A polynomial filter in $H$ keeps one level and suppresses all those at least $d$ away. Near the end of a 10 eV wide spectrum it needs far fewer products with $H$ than at the centre. Two explanations compete. **Location:** any target whose depth $s$ below the end is tiny compared with 10 eV has a cost growing as $1/\sqrt d$. **Ratio:** that law holds only while $s$ is zero or at most a small multiple of $d$. The notes plan a numerical test; the curves are analytic guarantees for one two-peak filter.

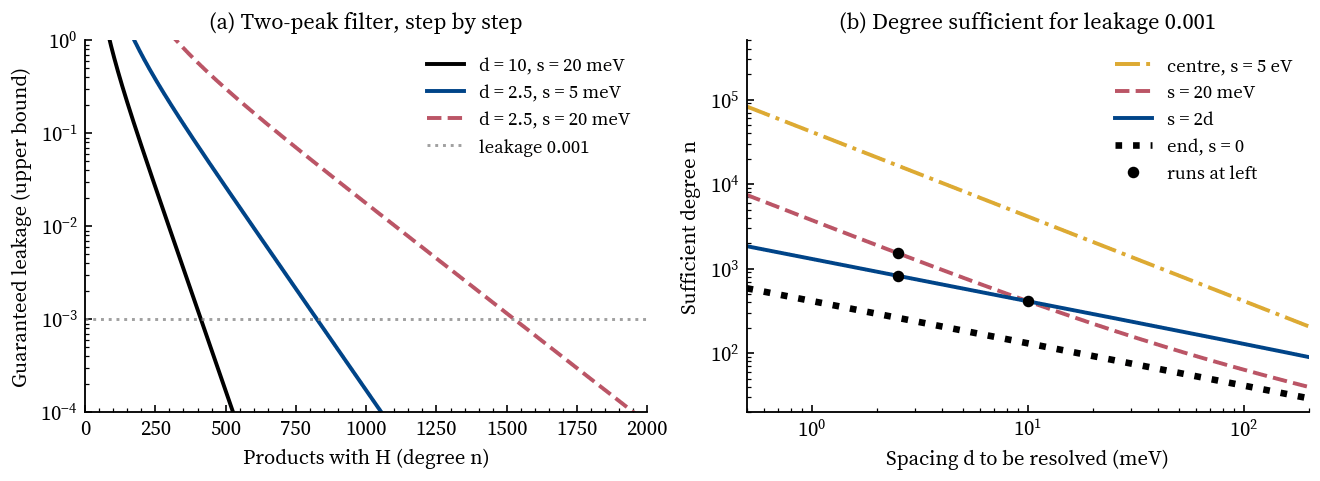

**Panel (b), the dot where blue and salmon cross.** Start here, with $s=2d$. Then quarter $d$ twice over: once with $s$ quartered too, once with $s$ left alone. Both new targets lie within 0.2% of the spectrum's width from the end, so *location* predicts a doubled degree for both.

**Panel (b), the two dots stacked above $d=2.5$ meV.** Divide each height by that of the starting dot. One quotient is 2; the other is what *ratio* predicts for the run at fixed depth. The reason is that a filter of degree $n$ resolves about $1/n$ in the angle $\theta$, where $s=W\sin^2(\theta/2)$ and $W$ is the full width. Near the end, the spacing covers

$$\Delta\approx\frac{2(\sqrt{s+d}-\sqrt s)}{\sqrt W}.$$

Quartering both lengths halves $\Delta$. Quartering $d$ alone shrinks it much more.

**Panel (a), the straight stretches below $10^{-2}$.** Measure here. Build a diagonal matrix with levels packed densely on both sides of the excluded window, one of them exactly at $s+d$, and record the worst leakage against $n$. The actual leakage may lie below the guarantee, so compare decay rates as well as crossings of the dotted line. The guarantee falls nearly as $e^{-n\Delta}$. Blue takes about 450 products from $10^{-2}$ to $10^{-4}$, so $\Delta\approx\ln(100)/450\approx0.010$ rad, as the formula gives for $s=5$, $d=2.5$ meV. Repeat the reading on the dashed curve: if *ratio* is right, your fixed-depth run should decay at that rate, not at blue's.

**Panel (a), the curved tops.** Leave these out of the fit. The decay is not yet a single exponential there, and a slope taken too early would give the wrong angle.

**Panel (b), the salmon curve from right to left.** Choose the range of $d$ with care. At the far right, $d$ exceeds the fixed depth and salmon's slope drifts towards that of the dotted line, so a scan there separates the explanations poorly. Towards the left it runs almost parallel to the yellow line for the centre, and its distance from blue keeps growing. Put a third pair of runs there.

**Panel (b), the vertical axis label.** "Sufficient" limits the verdict to this filter. To test the best possible one, find the least degrees by linear programming along both the blue and salmon paths, and compare their slopes as $d$ shrinks.